\textbf{Question.} I am modelling a tin-rich liquid layer of full width $w$ between two thick copper parts, held at 850 $^\circ$C until it has frozen. I was given the closing time
\begin{equation}
t_c=\frac{1}{16}\,\frac{w^2}{K^2D},\qquad \sqrt{\pi}\,K e^{K^2}(1+\operatorname{erf}K)=\frac{C_s}{C_L-C_s}.
\label{eq:general}
\end{equation}
Where does the sixteen come from, and is there a small case I can solve by hand, without hunting for the root $K$?

\textbf{Answer.} Yes. One basis function describes the tin in the copper, and for one particular liquid composition $K=1/4$. The sixteen then cancels and the closing time is $w^2/D$.

\textbf{Premises}

\begin{itemize}
\item The liquid is uniform, with tin content $C_L$. The solid is a single solid solution, with tin content $C_s$ at the interface. ``Tin-rich'' means $C_L>C_s>0$.
\item Both contents and the diffusivity $D$ of tin in the solid are constant. The copper is tin-free at the start and fills a half-space on each side.
\item The interfaces are planar, and both phases have the same number of atoms per volume. Contents can then be atomic fractions, and freezing changes no volume.
\end{itemize}

The two sides are mirror images, so one side is enough. Measure $y$ from its original interface, positive into the copper. The front sits at $y=s(t)\le 0$ and meets its twin at $s=-w/2$.

\textbf{The one-function model}

Try a single profile with amplitude $A$, and a front that stays at a fixed value of the scaled coordinate:
\begin{equation}
C(y,t)=A\,\operatorname{erfc}\!\left(\frac{y}{2\sqrt{Dt}}\right),\qquad \frac{s(t)}{2\sqrt{Dt}}=-K.
\label{eq:profile}
\end{equation}
This $C$ satisfies $\partial_t C=D\,\partial_y^2C$. It vanishes deep in the copper, and at every fixed $y>0$ as $t\to0^+$. Two conditions remain, both at the front.

First, the solid there has content $C_s$. Since $\operatorname{erfc}(-K)=1+\operatorname{erf}K$,
\begin{equation}
A=\frac{C_s}{1+\operatorname{erf}K}.
\label{eq:amplitude}
\end{equation}

Second, tin is conserved. A strip that freezes held $C_L$ and now holds $C_s$, and the difference diffuses into the solid:
\begin{equation}
(C_L-C_s)\left(-\frac{ds}{dt}\right)=-D\left.\frac{\partial C}{\partial y}\right|_{y=s}.
\label{eq:balance}
\end{equation}
Inserting the profile and the front position gives
\begin{equation}
(C_L-C_s)\,K\sqrt{\frac{D}{t}}=A\,e^{-K^2}\sqrt{\frac{D}{\pi t}}.
\label{eq:inserted}
\end{equation}
The time cancels, so a constant $K$ is consistent.

Now run the problem backwards: set $K=1/4$ and ask which liquid it belongs to. Equations \eqref{eq:amplitude} and \eqref{eq:inserted} answer in closed form:
\begin{equation}
\frac{C_L}{C_s}=1+\frac{4e^{-1/16}}{\sqrt{\pi}\,\bigl(1+\operatorname{erf}(1/4)\bigr)}.
\label{eq:ratio}
\end{equation}
The front has moved $\sqrt{Dt}/2$ and must cover $w/2$, so
\begin{equation}
t_c=\frac{w^2}{D}.
\label{eq:special}
\end{equation}

\textbf{Numbers}

Take $w=$ 20 $\mu$m, an assumed $D=$ 5 × 10⁻¹⁴ m$^2$/s and an assumed $C_s=$ 0.06. These define a model joint, and the times below belong to that model.

Equation \eqref{eq:ratio} gives $C_L/C_s=$ 2.66, hence $C_L=$ 0.160. The joint closes after 8000 s. At that moment the tin content is $C_s$ at the mid-plane and $A=$ 0.0470 at the original interface.

\textbf{Comparison with the general statement}

For any other composition, keep $K$ free. Eliminating $A$ between \eqref{eq:amplitude} and \eqref{eq:inserted} gives the equation for $K$ in \eqref{eq:general}. Its left side rises continuously from zero without bound for $K\ge0$, so each $C_L>C_s>0$ has one positive root. Closure requires
\begin{equation}
2\sqrt{Dt_c}\,K=\frac{w}{2}\quad\Longrightarrow\quad t_c=\frac{1}{16}\,\frac{w^2}{K^2D}.
\label{eq:closure}
\end{equation}
So the sixteen is the square of four: one factor of two in that four comes from the front law, the other from using the full width. In terms of the half-width $b=w/2$, the same time is a quarter of $b^2/(K^2D)$.

Solving the general equation numerically for the two compositions below, with $C_s$, $w$ and $D$ unchanged, gives:

\begin{center}
\begin{tabular}{lccc}
Liquid & $C_L$ & $K$ & $t_c$ (s)\\
\hline
Hand-solvable case & 0.160 & 0.250 & 8000\\
Second assumed liquid & 0.2 & 0.192 & 1.36 × 10⁴
\end{tabular}
\end{center}

The first row reproduces $K=1/4$ and $t_c=w^2/D$. The second liquid has more tin to reject, so its $K$ is smaller and it closes later.

How does the closing time depend on the tin content of the liquid? The curve shows $t_c$ from \eqref{eq:general} against $C_L$, with $C_s=$ 0.06, $w=$ 20 $\mu$m and $D=$ 5 × 10⁻¹⁴ m$^2$/s held fixed. It rises throughout the range shown and passes through $w^2/D$ at the composition for which $K=1/4$.

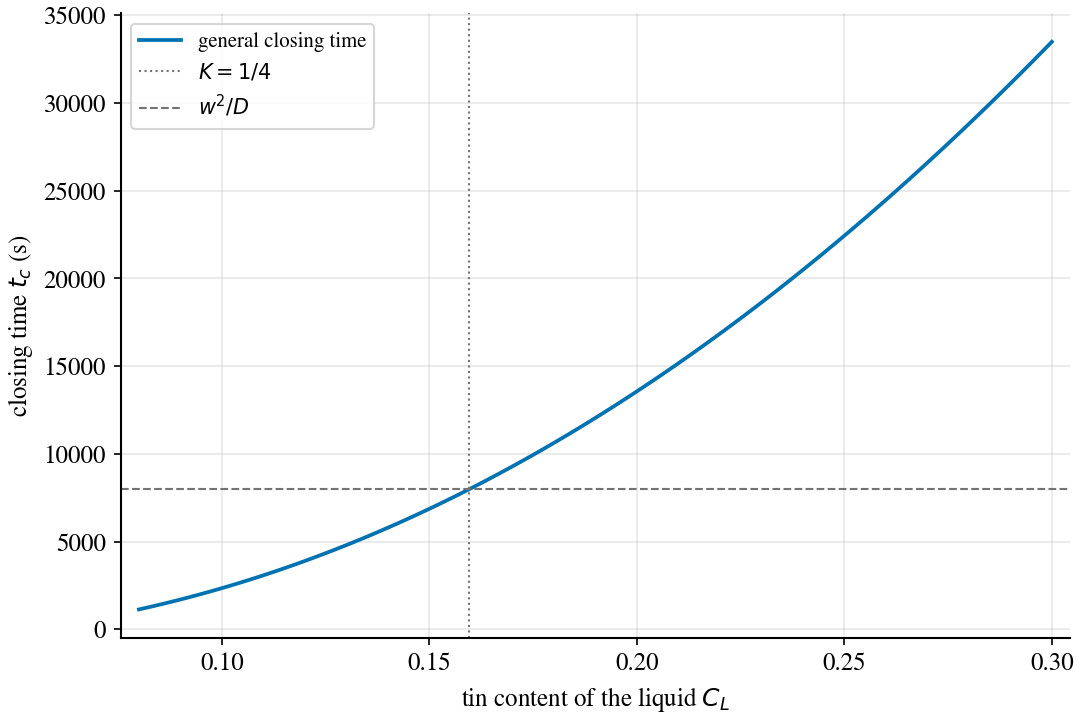

\textbf{A check on the factor of two}

At closure, all the tin from half the liquid must be in the solid on that side. Integrating the profile gives
\begin{equation}
\int_s^\infty C\,dy=A\sqrt{4Dt_c}\left[K(1+\operatorname{erf}K)+\frac{e^{-K^2}}{\sqrt{\pi}}\right].
\label{eq:inventory}
\end{equation}
By \eqref{eq:amplitude} and \eqref{eq:inserted}, $A$ times the bracket equals $KC_s+K(C_L-C_s)=KC_L$. The integral is therefore $2\sqrt{Dt_c}\,KC_L=C_Lw/2$, which is the tin originally in half the liquid. This confirms that $w$ in \eqref{eq:general} is the full width.